**Nayeli:** We're emptying one 4d orbital of a free tin atom in unrestricted Hartree–Fock. The last point gives the relaxation energy: that's how much cheaper removal becomes when the other orbitals adjust.

**Tomasz:** I say it's only about half that height.

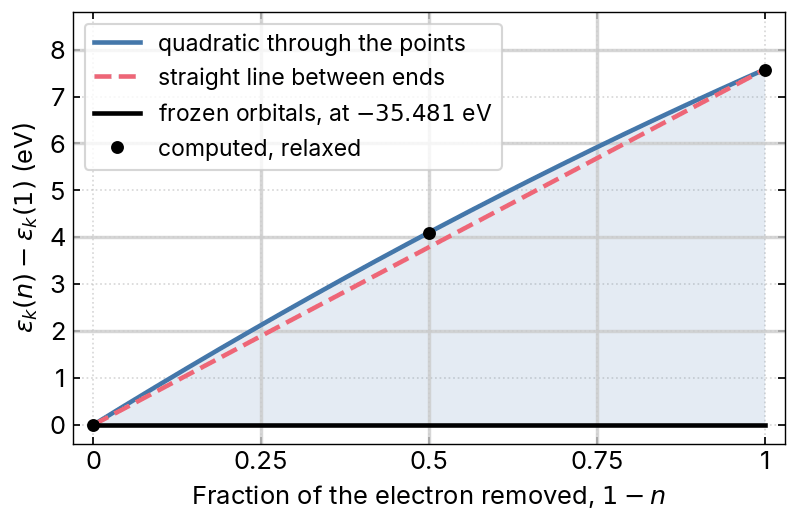

**Tomasz:** Look at the first point. It sits on the black line, so the first sliver of charge leaves at the full frozen price. Only the last sliver gets the discount you're quoting. With $n$ the orbital's occupation and $\varepsilon_k$ its energy, $dE/dn=\varepsilon_k(n)$ along the relaxed path. The total saving is the shaded area.

**Nayeli:** Then I start with the triangle under the dashed line: half the height of the last point. But the blue curve bulges above it.

**Tomasz:** By about 0.3 eV at the middle. For a parabola, the area of that bulge is two thirds of its central gap times the width, which is 1 here. Add 0.2 eV.

**Nayeli:** That brings me to about 4.0 eV. Frozen removal costs 35.5 eV, so relaxed removal costs about 31.5 eV.

**Tomasz:** Within this model, yes. Electron correlation, which it omits, could shift that cost by around 1 eV.